Source-drain resistance difference from terminal exchange

1. The circuit and its conventions

An n-channel silicon fin transistor has two outer contacts, A and B, and a gate. Contact A is misaligned: it lies farther from the gate edge than contact B does. Between each outer contact and the adjacent end of the gated channel lies a series resistance. It is R_s on the side of A and R_d on the side of B. These names stay with the two sides of the fin when the roles of the contacts are exchanged.

In the forward connection A is the source and B is the drain. In the reverse connection B is the source and A is the drain. In either connection, potentials are measured from the outer contact that serves as source. The gate voltage is V, the outer drain voltage is V_D > 0, and I > 0 is the current that enters at the drain and leaves at the source. The gate carries no direct current.

The gated channel between the two series resistances is the intrinsic device. Its voltages are v_GS, from the source end of the channel to the gate, and v_DS, from the source end to the drain end. Four premises define the problem.

(a) The intrinsic device is symmetric: the same function gives I from v_GS and v_DS in both connections.
(b) It has no body effect: no further terminal voltage enters that function.
(c) It is in ideal saturation: once v_DS reaches a saturation value v_sat, I depends on v_GS alone.
(d) The series resistances are ohmic, with values independent of the direction of current and of the gate voltage.

Let V_forward and V_reverse be the gate voltages that give the same current I in the two connections. The result to be derived is

V_forward − V_reverse = I (R_s − R_d).

2. First derivation: inverting the transfer characteristic

Write r_s for the resistance on the side that serves as source and r_d for the one on the side that serves as drain. The forward connection has r_s = R_s and r_d = R_d. The reverse connection has r_s = R_d and r_d = R_s.

The current I leaves the channel at its source end and flows through r_s to the outer source contact at potential zero. The source end of the channel therefore lies at the potential I r_s. At the other side, I flows from the outer drain contact through r_d into the channel, so the drain end lies at V_D − I r_d. The gate carries no current and stays at V. The intrinsic voltages are

v_GS = V − I r_s,
v_DS = V_D − I (r_s + r_d).

By premises (b) and (c) the saturated current is I = f(v_GS). Let f be strictly increasing where the current is positive. Then each current I > 0 in the range of f belongs to one intrinsic gate voltage, called u(I). By premise (a) the function f, and with it u, is the same in both connections. Setting v_GS = u(I) gives

V = u(I) + I r_s.

Inserting the two values of r_s gives

V_forward = u(I) + I R_s,
V_reverse = u(I) + I R_d.

Subtraction removes u(I) and leaves

V_forward − V_reverse = I (R_s − R_d).

The saturation condition v_DS ≥ v_sat becomes V_D ≥ v_sat + I (R_s + R_d). At a given current this bound is the same in both connections, because u(I), and with it v_sat, is the same and the sum of the resistances does not change on exchange.

The threshold voltage, the mobility in the channel and the gate capacitance enter through u(I) and cancel with it. If R_s and R_d are constant, a plot of V_forward − V_reverse against I is a straight line through the origin with slope R_s − R_d.

3. Second derivation: moving resistance across the channel

The second route never inverts the transfer characteristic. It treats the two connections as end points of a continuous family of circuits and finds how the whole curve of current against gate voltage changes along that family.

Define the sum R_T = R_s + R_d > 0 and the difference Δ = R_s − R_d. For a parameter t between −Δ/2 and Δ/2 let

r_s = R_T/2 + t,
r_d = R_T/2 − t.

At t = Δ/2 this gives r_s = R_s and r_d = R_d, the forward connection. At t = −Δ/2 it gives r_s = R_d and r_d = R_s. By the symmetry of the intrinsic device this is the reverse connection. Increasing t takes resistance from the drain side and adds it to the source side. Both resistances stay between R_s and R_d, so neither becomes negative.

Hold V_D fixed, at a value large enough for saturation at the chosen current. Let the intrinsic current be I = F(v_GS, v_DS), with F continuously differentiable for v_DS ≥ 0, F = 0 at v_DS = 0 and F ≥ 0 for v_DS > 0. Its two partial derivatives are

g_m = ∂F/∂v_GS at fixed v_DS,
g_d = ∂F/∂v_DS at fixed v_GS.

Both are taken to be non-negative, with g_m > 0 where the current is positive. Ideal saturation means g_d = 0 at the operating point, but g_d is kept in the algebra so that its role can be seen.

Existence of the current. For given V and t the current solves

I = F(V − I r_s, V_D − I R_T).

The left side minus the right side has the derivative

D = 1 + g_m r_s + g_d R_T

with respect to I, and D ≥ 1. At I = 0 the difference is −F(V, V_D) ≤ 0. At I = V_D/R_T the intrinsic drain voltage is zero, F vanishes, and the difference is V_D/R_T > 0. There is thus one solution I(V, t) in this interval. Because D does not vanish, the implicit function theorem makes it differentiable where the current is positive.

Change with gate voltage. Differentiating the circuit equation with respect to V at fixed t gives

∂I/∂V = g_m (1 − r_s ∂I/∂V) − g_d R_T ∂I/∂V,

and hence

∂I/∂V = g_m / D.

Change with the position of the resistance. Since r_s grows by dt while R_T stays fixed, differentiation with respect to t at fixed V gives

∂I/∂t = −g_m (I + r_s ∂I/∂t) − g_d R_T ∂I/∂t,

and hence

∂I/∂t = −g_m I / D.

The factor g_m/D is common to both derivatives. Eliminating it gives a partial differential equation free of every property of the channel:

∂I/∂t + I ∂I/∂V = 0.

This is the inviscid Burgers equation, with t in the place of time and V in the place of position. It is solved by characteristics. Start at the reverse connection, at the point V = V_reverse, t = −Δ/2, where the current has the chosen value J > 0. Follow the curve defined by dV/dt = I. Along it,

dI/dt = ∂I/∂t + (dV/dt) ∂I/∂V = ∂I/∂t + I ∂I/∂V = 0.

The current therefore keeps the value J, and the curve is the straight line

V = V_reverse + J (t + Δ/2).

Because the current on it stays at J > 0, the line remains in the region where I(V, t) is differentiable. At t = Δ/2 it reaches the forward connection at the gate voltage V_reverse + J Δ. Since ∂I/∂V > 0 where the current is positive, no other gate voltage gives the current J there. Hence

V_forward = V_reverse + J (R_s − R_d),

which is the result, with J as the fixed current I.

The derivation also gives a relation between the two complete transfer curves at a common V_D. Wherever the forward current is positive,

I_forward(V) = I_reverse(V − I_forward(V) Δ).

The forward curve is the reverse curve sheared along the gate-voltage axis, each point moving in proportion to its current. For Δ > 0 the argument on the right is smaller than V, and the reverse current increases with gate voltage. At equal gate voltage the forward current is then the smaller of the two.

4. The misaligned contact in a model fin

Consider a model silicon fin of width w = 8 nm and height h = 50 nm. Contact A is displaced by d = 6 nm away from the gate, and contact B is in place. The displacement changes neither the contact area nor the contact interface. It adds a length d of doped fin to the current path on the side of A. The electron density in this piece is assumed to be n = 10²⁰ cm⁻³ and the mobility μ = 80 cm²/(V s), with the current spread uniformly over the cross-section w h.

The conductivity is q n μ, where q is the elementary charge. A slice of length dx contributes dx/(q n μ w h), and integration over the added length gives

R_s − R_d = d / (q n μ w h) = 117 Ω.

All other contributions are equal on the two sides and are assumed to sum to R_d = 3000 Ω. At the fixed current I = 0.04 mA the exchange of terminals changes the required gate voltage by

V_forward − V_reverse = I d / (q n μ w h) = 4.68 mV.

Read in the other direction, the relation gives the displacement from the two gate voltages:

d = q n μ w h (V_forward − V_reverse) / I.

The positive sign means that more gate voltage is needed when the misaligned contact serves as source.

The separate gate voltages require a transfer characteristic. Take the square law

I = (K/2)(v_GS − V_T)², for v_GS > V_T and v_DS ≥ v_GS − V_T,

with assumed K = 1 mA/V² and assumed threshold voltage V_T = 0.25 V. Its inverse is u(I) = V_T + √(2I/K), so that

V_forward = V_T + √(2I/K) + I R_s = 0.65752 V,
V_reverse = V_T + √(2I/K) + I R_d = 0.65284 V.

At V_D = 0.8 V the intrinsic drain voltage is 0.555 V in both connections. It exceeds the overdrive √(2I/K) = 0.283 V, so both connections are saturated.

The same model shows the shear of the transfer curve. Put y = v_GS − V_T and e = V − V_T. The series resistance gives y = e − I r_s, and the square law turns this into

(K r_s/2) y² + y − e = 0.

For e > 0 the positive root is y = [√(1 + 2 r_s K e) − 1]/(r_s K). With I = (e − y)/r_s the current follows as

I = [1 + r_s K e − √(1 + 2 r_s K e)] / (r_s² K).

At the gate voltage V_forward the forward connection carries 0.04 mA. With r_s = R_d, the formula gives 0.04072 mA for the reverse connection at that same gate voltage. The reverse current is the larger one, as the shear relation requires for R_s > R_d.

The shear of the transfer curve, I_forward(V) = I_reverse(V − I_forward(V) Δ), is plotted for the saturated square-law model with R_d = 3000 Ω, K = 1 mA/V² and V_T = 0.25 V, both for the displacement d = 6 nm and for one ten times as large, which makes the effect easier to see. All curves start together at the threshold voltage, and the forward curves move away from the reverse curve towards higher gate voltage as the current grows. Along the horizontal line at I = 0.04 mA, the distance from the reverse curve to a forward curve is V_forward − V_reverse, which is 4.68 mV for the smaller displacement and 46.8 mV for the larger one.

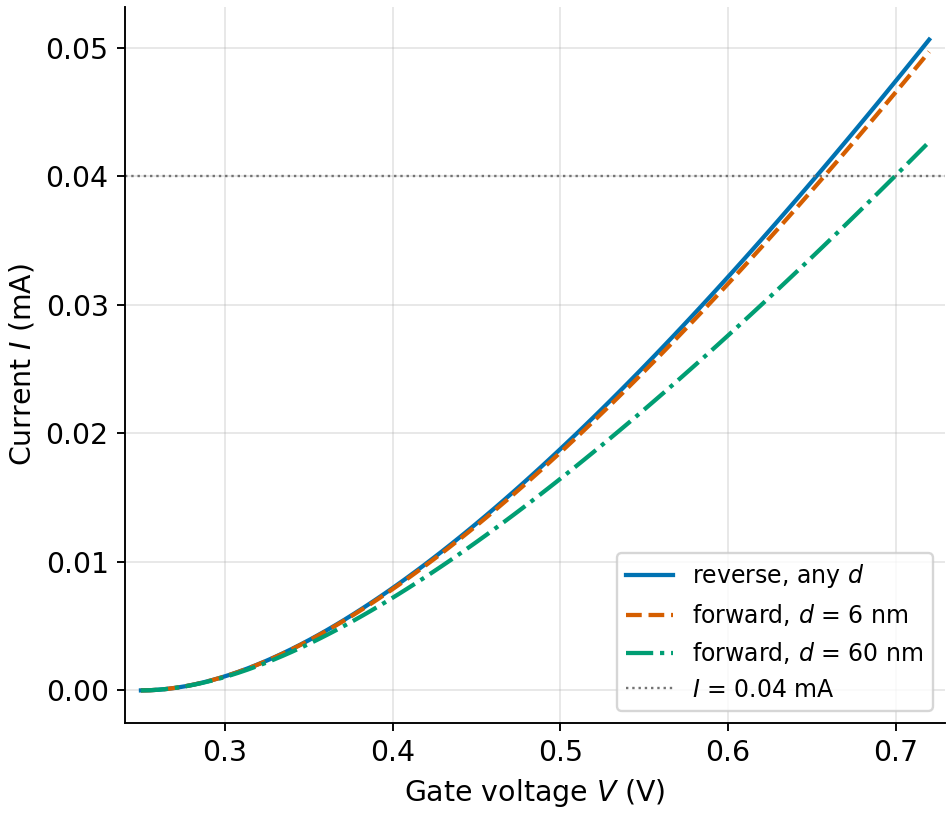

5. What each route assumes

Both routes use the symmetry of the intrinsic device, the absence of body effect, a gate without direct current, and ohmic series resistances. They differ in their remaining premises.

The first route assumes ideal saturation and a strictly increasing transfer function f. It needs no derivative of f. The two drain voltages may differ, provided that each keeps its connection in saturation, because v_DS does not enter f.

The second route assumes a differentiable intrinsic characteristic, non-negative g_m and g_d, and one common outer drain voltage. Ideal saturation is not needed for the Burgers equation: g_d enters D, and D cancels. In ideal saturation a common V_D is no restriction, because the required gate voltage does not depend on V_D there.

The second route therefore extends the result to currents below saturation at equal V_D. An example is the square-law model for v_DS < v_GS − V_T, where

I = K [(v_GS − V_T) v_DS − v_DS²/2].

Let V_D = 0.4 V and let the gate voltage in the reverse connection be 0.7 V. Solving the circuit equation gives a current of 0.03968 mA. Raising the gate voltage by this current times R_s − R_d, to 0.70464 V, and exchanging the terminals gives 0.03968 mA, the same current.

If the outer drain voltages differ and g_d is not zero, a correction appears. At fixed current, dI = g_m dv_GS + g_d dv_DS = 0, so dv_GS = −(g_d/g_m) dv_DS. A forward drain voltage larger by a small amount δ adds −(g_d/g_m) δ to V_forward − V_reverse, to first order in δ. This term vanishes either for g_d = 0, the premise of the first route, or for δ = 0, the premise of the second.

The absence of body effect enters both routes through the form of the intrinsic function. To see what it does, connect a body terminal to the outer source contact in each connection, and let the threshold voltage rise linearly as V_T + β v_SB. Here v_SB is the potential of the source end of the channel relative to the body, and β is a constant. Since v_SB = I r_s, the saturated device requires

V = u(I) + β I r_s + I r_s,

where u(I) is the intrinsic gate voltage at v_SB = 0. The difference between the connections becomes (1 + β) I (R_s − R_d). Setting β = 0 restores the result.

Symmetry is needed for the cancellation of u(I) in the first route and for identifying t = −Δ/2 with the reverse connection in the second. If the saturated intrinsic device has different functions u_forward(I) and u_reverse(I), the first derivation gives

V_forward − V_reverse = u_forward(I) − u_reverse(I) + I (R_s − R_d).

A difference in gate voltage then identifies R_s − R_d once the intrinsic difference is known. Under the premise of symmetry that difference is zero, and the gate-voltage change divided by the current is the resistance difference of the two sides.